# Joule non-contact friction of a biased tip

**Problem.** A conducting tip on a cantilever oscillates above a conducting sample without touching it. The gap has capacitance $C(z)$, the circuit has series resistance $R_s$, and the bias is constant. Derive the viscous friction coefficient $\Gamma$ of the tip, relate it to the force noise caused by the resistor, and express it through quality factors. Evaluate the result for a graphene sheet on silicon oxide at charge neutrality.

## Premises and conventions

1. The coordinate $z$ is the width of the gap. A positive force $F$ pushes the tip away from the sample, and a prime means $d/dz$.
2. The tip carries charge $q$ and the sample side of the gap carries $-q$. The field energy is $U=q^2/2C(z)$. The circuit has no other capacitance and no inductance.
3. $V$ is the source voltage minus the contact potential difference. Both are constant.
4. The motion is $z=z_0+A\cos\omega t$, with $A$ so small that charge and force may be linearised in the displacement. Below, $C$, $C'$ and $C''$ without an argument are values at $z_0$.
5. The resistor is in equilibrium at temperature $T$, and $\hbar\omega\ll k_BT$. Noise spectra are one-sided in the frequency $f=\omega/2\pi$, so that $\langle v^2\rangle=\int_0^\infty S_v\,df$.
6. The cantilever is a single linear mode with mass $m$, stiffness $k$ and intrinsic friction coefficient $\Gamma_0$, which does not depend on $V$. Its amplitude changes little during one period and during the time $R_sC$.

## (a) Circuit equation and force

The source voltage divides between the resistor and the gap:

$$R_s\dot q+\frac{q}{C(z)}=V .$$

The force is the negative derivative of the field energy at fixed charge:

$$F=-\left(\frac{\partial U}{\partial z}\right)_q=\frac{q^2C'(z)}{2C(z)^2}.$$

At rest no current flows, so $q_0=CV$ and $F_0=\tfrac12V^2C'$. For a capacitance that falls with distance, $C'<0$ and the force is attractive.

## (b) Charge response to the motion

Write $q=q_0+\delta q$ and $z=z_0+\delta z$. To first order,

$$\frac{q}{C(z)}=V+\frac{\delta q}{C}-\frac{q_0C'}{C^2}\,\delta z .$$

With $q_0=CV$ the circuit equation becomes

$$R_s\,\dot{\delta q}+\frac{\delta q}{C}=\frac{VC'}{C}\,A\cos\omega t .$$

Let $x=\omega R_sC$. The periodic solution is

$$\delta q=\frac{VC'A}{1+x^2}\,(\cos\omega t+x\sin\omega t).$$

To verify it, multiply the circuit equation by $C$. The left side is then $R_sC\,\dot{\delta q}+\delta q$, in which the sine terms cancel and the cosine terms add to $VC'A(1+x^2)/(1+x^2)=VC'A$, as required.

## (c) Friction coefficient

The force depends on both charge and position. Its two first-order coefficients are

$$\left(\frac{\partial F}{\partial q}\right)_z=\frac{q_0C'}{C^2}=\frac{VC'}{C},$$

$$\left(\frac{\partial F}{\partial z}\right)_q=\frac{q_0^2}{2}\left(\frac{C''}{C^2}-\frac{2C'^2}{C^3}\right)=V^2\left(\frac{C''}{2}-\frac{C'^2}{C}\right).$$

Therefore

$$\delta F=V^2\left(\frac{C''}{2}-\frac{C'^2}{C}\right)A\cos\omega t+\frac{V^2C'^2A}{C(1+x^2)}(\cos\omega t+x\sin\omega t).$$

The velocity is $\dot z=-A\omega\sin\omega t$. Sorting the force into a part proportional to displacement and a part proportional to velocity gives

$$\delta F=G\,\delta z-\Gamma\,\dot z ,$$

$$G=V^2\left[\frac{C''}{2}-\frac{C'^2}{C}\frac{x^2}{1+x^2}\right].$$

The sine terms require $\Gamma\omega=V^2C'^2x/[C(1+x^2)]$. Inserting $x=\omega R_sC$ yields

$$\boxed{\;\Gamma=\frac{R_sV^2C'^2}{1+(\omega R_sC)^2}\;}$$

The coefficient is positive for either sign of $V$ and of $C'$, so this part of the force opposes the motion.

At fixed $V$, $C$, $C'$ and $\omega$, the derivative of $\Gamma$ with respect to $R_s$ has the sign of $1-x^2$. Friction therefore rises with resistance up to $R_s=1/\omega C$, where $\Gamma=V^2C'^2/(2\omega C)$, and falls beyond it. For $x\ll1$ it is proportional to $R_s$.

The plot below shows $\Gamma$, divided by its maximum $\Gamma_{\max}=V^2C'^2/(2\omega C)$, against $x=\omega R_sC$ as $R_s$ varies at fixed $V$, $C$, $C'$ and $\omega$. The full result follows the proportional law at small $x$, bends away from it as $x$ approaches 1, and falls on the far side of the maximum, so that the same friction occurs at one low and one high resistance.

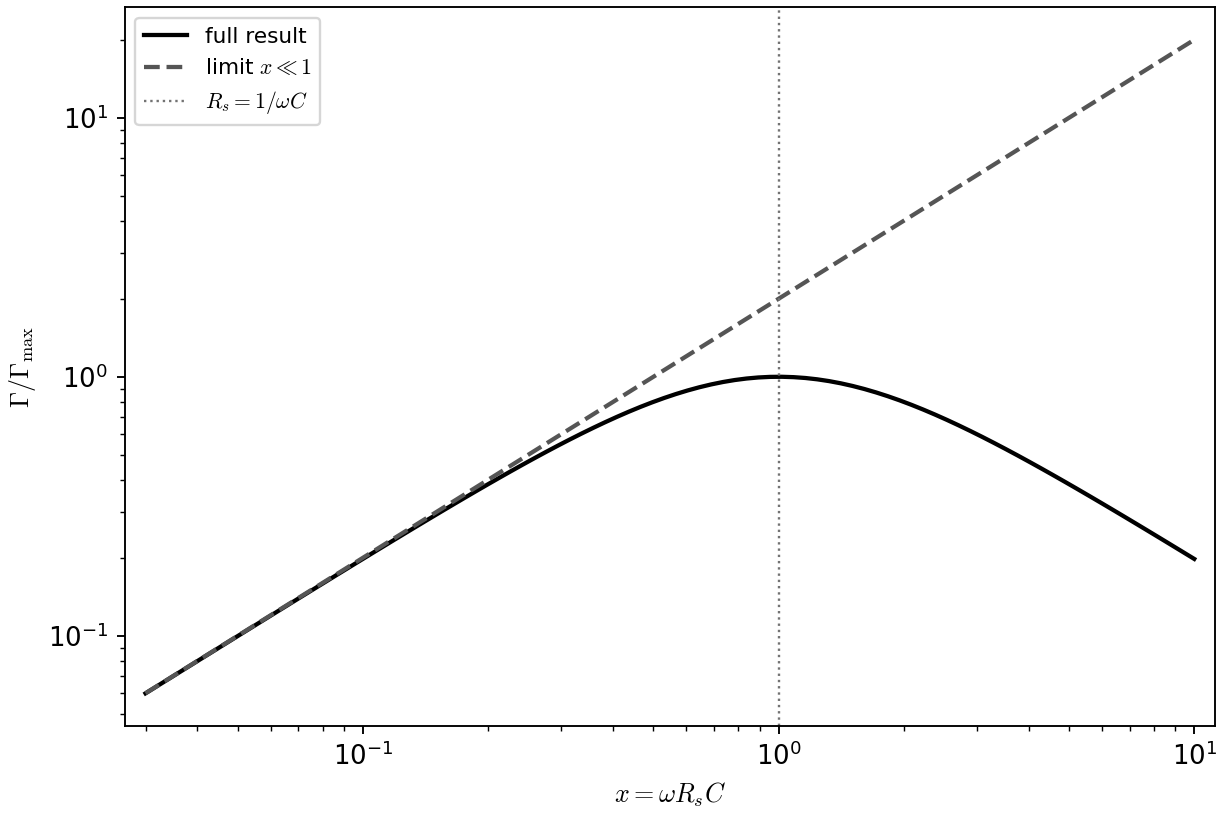

## (d) Loss per cycle and the heat in the resistor

The energy which the tip loses in one period is

$$W=-\oint F\dot z\,dt=\Gamma\oint\dot z^2dt=\Gamma A^2\omega^2\,\frac{\pi}{\omega}=\pi\Gamma\omega A^2 .$$

The constant force $F_0$ and the term $G\,\delta z$ do no net work over a period.

The energy balance of the circuit identifies where this energy goes. Differentiating $U$ along the motion gives

$$\dot U=\frac{q\dot q}{C(z)}-F\dot z .$$

Multiply the circuit equation by $\dot q$ and use this relation:

$$V\dot q=R_s\dot q^2+\dot U+F\dot z .$$

For periodic motion $q$ and $U$ return to their initial values. The source then delivers no net energy, since $V\oint\dot q\,dt=0$, and

$$-\oint F\dot z\,dt=R_s\oint\dot q^2dt .$$

The mechanical loss thus equals the Joule heat. The solution in (b) has charge amplitude $V|C'|A/\sqrt{1+x^2}$, so the heat is

$$R_s\,\pi\omega\,\frac{V^2C'^2A^2}{1+x^2}=\pi\Gamma\omega A^2 ,$$

which agrees with the mechanical calculation.

## (e) Fluctuation-dissipation form

Now hold the tip at $z_0$. The resistor contains a Johnson voltage source $v(t)$ with $S_v=4k_BTR_s$. To first order in $v$,

$$R_s\,\dot{\delta q}+\frac{\delta q}{C}=v(t),\qquad \delta F=\frac{VC'}{C}\,\delta q .$$

For a component proportional to $e^{i\omega t}$, the charge amplitude is $C\hat v/(1+ix)$. The squared modulus of this response gives

$$S_q=\frac{4k_BTR_sC^2}{1+x^2},$$

$$S_F=\left(\frac{VC'}{C}\right)^2S_q=\frac{4k_BTR_sV^2C'^2}{1+x^2}.$$

Comparison with the boxed result yields

$$\boxed{\;S_F(\omega)=4k_BT\,\Gamma(\omega),\qquad \Gamma=\frac{S_F}{4k_BT}\;}$$

**Check without the Johnson formula.** At fixed $z_0$ and $V$ the charge has the Boltzmann weight

$$\exp\left[-\frac{1}{k_BT}\left(\frac{q^2}{2C}-qV\right)\right].$$

This is a Gaussian with mean $CV$ and variance $k_BTC$. A deviation of the mean charge decays as $e^{-t/R_sC}$, by the circuit equation. By Onsager's regression hypothesis the equilibrium correlation decays in the same way, so for $t\ge0$

$$\langle\delta F(0)\,\delta F(t)\rangle=\frac{V^2C'^2}{C^2}\,k_BTC\,e^{-t/R_sC}.$$

The Wiener–Khinchin theorem for a one-sided spectrum then gives

$$S_F=4\int_0^\infty\langle\delta F(0)\,\delta F(t)\rangle\cos\omega t\,dt=\frac{4k_BTV^2C'^2}{C}\,\frac{R_sC}{1+x^2}=4k_BT\,\Gamma .$$

Both routes agree. As a further check on the spectrum, $\int_0^\infty S_q\,df=k_BTC$, which is the Boltzmann variance.

## (f) Friction from quality factors

Measure the displacement $\delta z$ from the mean position under bias. With the force from (c), free motion obeys

$$m\,\ddot{\delta z}+(\Gamma_0+\Gamma)\,\dot{\delta z}+(k-G)\,\delta z=0 .$$

For $k-G>0$ and weak damping the solution is $\delta z=Ae^{-\gamma t}\cos\omega t$, with

$$\gamma=\frac{\Gamma_0+\Gamma}{2m},\qquad \omega^2=\frac{k-G}{m}-\gamma^2 .$$

Let $\omega_0=\sqrt{k/m}$, and define the quality factor from the amplitude decay time $1/\gamma$ by $Q=\omega_0/2\gamma$. Since $m=k/\omega_0^2$,

$$\frac1Q=\frac{\Gamma_0+\Gamma}{m\omega_0}=\frac{\omega_0}{k}(\Gamma_0+\Gamma).$$

At $V=0$ the Joule term vanishes and $1/Q_0=\omega_0\Gamma_0/k$. Subtraction removes the intrinsic friction:

$$\boxed{\;\Gamma=\frac{k}{\omega_0}\left(\frac1Q-\frac1{Q_0}\right)\;}$$

With this definition of $Q$ the same $\omega_0$ appears in both terms, even though the bias shifts the oscillation frequency through $G$. The coefficient $\Gamma$ itself is evaluated at the shifted frequency $\omega$.

## (g) Numerical illustration: graphene on silicon oxide at neutrality

**Model.** A graphene pad on silicon oxide lies below the flat end of the tip. A graphene strip joins the pad to a grounded metal contact. The pad is treated as an equipotential metal plate. The capacitance from graphene to the silicon below the oxide is left out, and so are the resistances of the contact and the tip lead.

The conditions are $T=$ 300 K, $V=$ 1 V, mean gap $z_0=$ 50 nm and amplitude $A=$ 1 nm. The parameters in the following table are assumed values of the model.

| Assumed parameter | Value |
|---|---|
| Radius $r$ of the flat tip end | 500 nm |
| Strip length $L$ | 20000 nm |
| Strip width $w$ | 200 nm |
| Electron density $n$ in the strip | 2 × 10¹¹ cm$^{-2}$ |
| Hole density $p$ in the strip | 2 × 10¹¹ cm$^{-2}$ |
| Mobility $\mu$ of both carriers | 5000 cm$^2$/(V s) |
| Cantilever stiffness $k$ | 2 N/m |
| Frequency $\omega_0/2\pi$ | 75000 s$^{-1}$ |
| Intrinsic quality factor $Q_0$ | 200000 |

**Resistance.** Equal densities $n=p$ make the strip neutral, but electrons and holes both conduct. Their currents add, so the sheet conductance is $e\mu(n+p)$ and

$$R_s=\frac{L}{w\,e\mu(n+p)} .$$

This gives $R_s=$ 3.12 × 10⁵ Ω.

**Capacitance.** With edge fields left out, $C=\varepsilon_0\pi r^2/z_0$. Differentiation with respect to the gap gives $C'=-C/z_0$ and $C''=2C/z_0^2$. The values are $C=$ 1.39 × 10⁻¹⁶ F and $C'=$ −2.78 × 10⁻⁹ F/m.

**Frequency.** For $x\ll1$ the electrical stiffness is $G=V^2C''/2=V^2C/z_0^2=$ 0.0556 N/m, which is smaller than $k$. With $\gamma^2$ dropped from the frequency formula,

$$\omega=\omega_0\sqrt{1-G/k} .$$

Thus $\omega=$ 4.65 × 10⁵ s$^{-1}$ and $x=\omega R_sC=$ 2.02 × 10⁻⁵, which confirms $x\ll1$.

**Results.** The formulas of parts (c) to (f) now give:

| Quantity | Value |
|---|---|
| Friction coefficient $\Gamma$ | 2.41 × 10⁻¹² kg/s |
| Intrinsic coefficient $\Gamma_0=k/(\omega_0Q_0)$ | 2.12 × 10⁻¹¹ kg/s |
| Change $1/Q-1/Q_0$ | 5.69 × 10⁻⁷ |
| Quality factor $Q$ under bias | 1.80 × 10⁵ |
| Loss per cycle $\pi\Gamma\omega A^2$ | 0.0220 meV |
| Force noise density $S_F$ | 4.00 × 10⁻³² N$^2$/Hz |
| Rms force in a band of 1 Hz | 2.00 × 10⁻¹⁶ N |

**Check of the premises.** The ratio $\hbar\omega/k_BT$ is 1.18 × 10⁻⁸, so the classical noise formula applies. The rms thermal voltage on the gap is $\sqrt{k_BT/C}=$ 5.46 mV, small against the bias, which supports the linear noise force.

The linearisation in $A$ can be tested as well. For $x\ll1$ the charge follows $q=C(z)V$, so the current is $VC'(z)\dot z$. Keeping $C'(z)$ along the whole path gives the heat

$$W_{\rm path}=R_sV^2C'^2A^2\omega\int_0^{2\pi}\frac{\sin^2\theta\,d\theta}{[1+(A/z_0)\cos\theta]^4}.$$

It exceeds $\pi\Gamma\omega A^2$ by 0.100 percent.

**Answer.** In this model the graphene strip adds a Joule friction of 2.41 × 10⁻¹² kg/s and lowers the quality factor from 200000 to 1.80 × 10⁵. Because $x\ll1$, $\Gamma$ is proportional to $R_s$ and hence to $1/(n+p)$ at fixed mobility: halving the total carrier density of the strip doubles the Joule friction.